## Appendix: Parallel and serial averages for the etching of SiGe

### Model and conventions

A surface atom of a random Si$_{1-x}$Ge$_x$ alloy has $m$ backing neighbours, each of them Ge with probability $x$, independently of the others. The number $n$ of Ge atoms among them then has the binomial distribution

$$P_n=\binom{m}{n}x^n(1-x)^{m-n}.$$

The atom leaves in a single random event with the constant rate

$$k_n=k_{\rm Si}\,f^{\,n},\qquad f>1,$$

where $k_{\rm Si}$ is the rate with Si neighbours alone. The rate depends on the backing neighbours and not on the species of the leaving atom. Angle brackets denote averages over $P_n$, and $R$ is a removal rate divided by $k_{\rm Si}$. Pure Si has $R=1$ and pure Ge has $R=f^m$.

In strictly serial removal, each atom becomes removable when its predecessor has left. The serial rate is the number $N$ of removed atoms divided by the expected total time.

The numerical case is a model alloy with $x=$ 0.8, an assumed $m=$ 3 and an assumed $f=$ 5.

### A wrong attempt at the serial rate

**The following argument is wrong.**

1. An atom drawn at random has the mean rate $\langle k\rangle=k_{\rm Si}\sum_n P_n f^n=k_{\rm Si}(1-x+xf)^m$.
2. A sequence of $N$ atoms therefore takes the time $T=N/\langle k\rangle$.
3. The serial rate is $R_{\rm wrong}=(1-x+xf)^m$, which gives 74.1 for the model alloy.

### The symptom

For $N=$ 1000 atoms, step 2 gives a total time of 13.5 in units of $1/k_{\rm Si}$. The same total can be built up from the classes of atoms. Class $n$ contains $NP_n$ atoms on average, and each of them waits $1/k_n$ on average, so the class contributes $NP_n/k_n$.

| Ge neighbours $n$ | Probability $P_n$ | Expected time of the class, in $1/k_{\rm Si}$ |
|---|---|---|
| 0 | 0.00800 | 8 |
| 1 | 0.0960 | 19.2 |
| 2 | 0.384 | 15.4 |
| 3 | 0.512 | 4.10 |

The atoms with one Ge neighbour alone take longer than the total time of step 2. In a strict sequence the waiting times add, so a part cannot exceed the whole.

### The faulty line

Step 1 is correct; step 2 is the error. It replaces the mean waiting time $\langle 1/k\rangle$ by $1/\langle k\rangle$. The mean rate weights each class by its speed, whereas the duration of a sequence weights it by its slowness.

### The mended derivation

**Serial removal.** At constant rate $k_n$ the waiting time $t$ has the density $k_n e^{-k_n t}$, with mean

$$\int_0^\infty t\,k_n e^{-k_n t}\,dt=\frac{1}{k_n}.$$

Expected waiting times add along the sequence. With the binomial theorem,

$$\langle T\rangle=N\sum_{n=0}^{m}\frac{P_n}{k_n}
=\frac{N}{k_{\rm Si}}\sum_{n=0}^{m}\binom{m}{n}\left(\frac{x}{f}\right)^{n}(1-x)^{m-n}
=\frac{N}{k_{\rm Si}}\left(1-x+\frac{x}{f}\right)^{m}.$$

The serial rate is therefore

$$R_{\rm ser}=\frac{N}{k_{\rm Si}\langle T\rangle}=\left(1-x+\frac{x}{f}\right)^{-m}.$$

**Parallel removal.** The arithmetic mean answers a different question. Let all sites of a freshly exposed surface be removable at once and independently, with neighbours distributed as $P_n$. Their rates add, and the initial rate per site is

$$R_{\rm par}=\sum_{n=0}^{m}P_n f^n=(1-x+xf)^m.$$

**Ordering.** Multiplying out the two brackets gives

$$(1-x+xf)\left(1-x+\frac{x}{f}\right)=1+x(1-x)\frac{(f-1)^2}{f},$$

and hence

$$\frac{R_{\rm par}}{R_{\rm ser}}=\left[1+x(1-x)\frac{(f-1)^2}{f}\right]^m\ge 1 .$$

For $0\le x\le1$ the serial rate thus never exceeds the parallel one. The two agree at $x=0$ and $x=1$, where all atoms have the same rate.

How far apart do the parallel and serial rates lie between pure Si and pure Ge? The plot shows both against $x$ on a logarithmic rate axis, with $m=$ 3 and $f=$ 5 held fixed and the model alloy marked by the vertical line. The curves meet at the two ends and lie furthest apart at $x=1/2$, where the rates differ by a factor of 5.83.

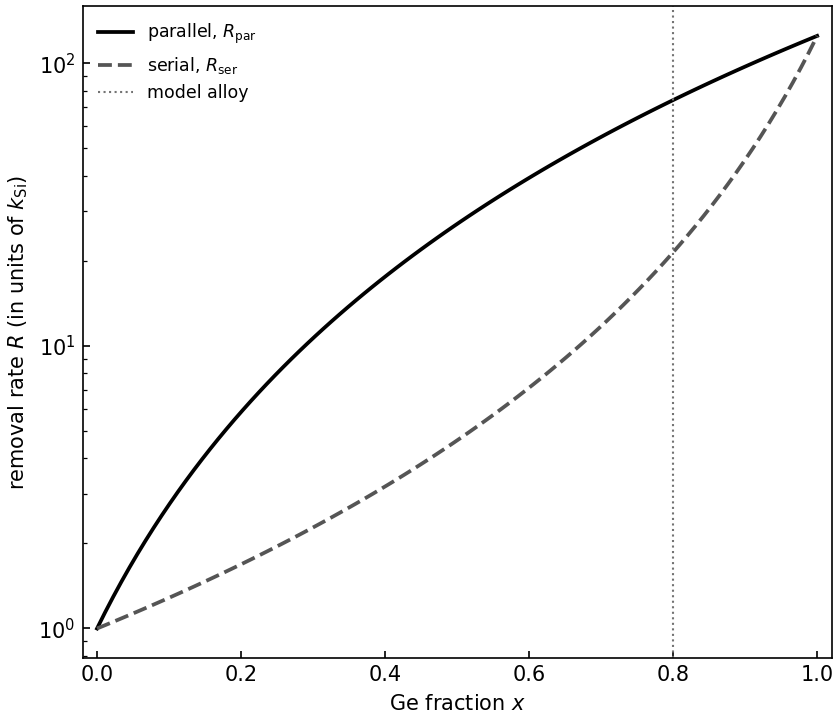

### Size of the error in the Ge-rich alloy

For the model alloy the correct serial rate is $R_{\rm ser}=$ 21.4, against the wrong value 74.1. The slip overestimates the rate by a factor of 3.46.

The approach to pure Ge shows where this factor comes from. With the Si fraction $y=1-x$ and rates divided by the pure Ge value,

$$\frac{R_{\rm par}}{f^m}=\left[1-y\left(1-\frac1f\right)\right]^m=1-my\left(1-\frac1f\right)+O(y^2),$$

$$\frac{R_{\rm ser}}{f^m}=\left[1+y(f-1)\right]^{-m}=1-my(f-1)+O(y^2).$$

To first order in $y$, Si slows the serial process $f$ times as strongly as the parallel one. At $y=$ 0.2 the full expressions give 0.593 for the parallel and 0.171 for the serial rate, relative to pure Ge. These values belong to the model with its assumed $m$ and $f$.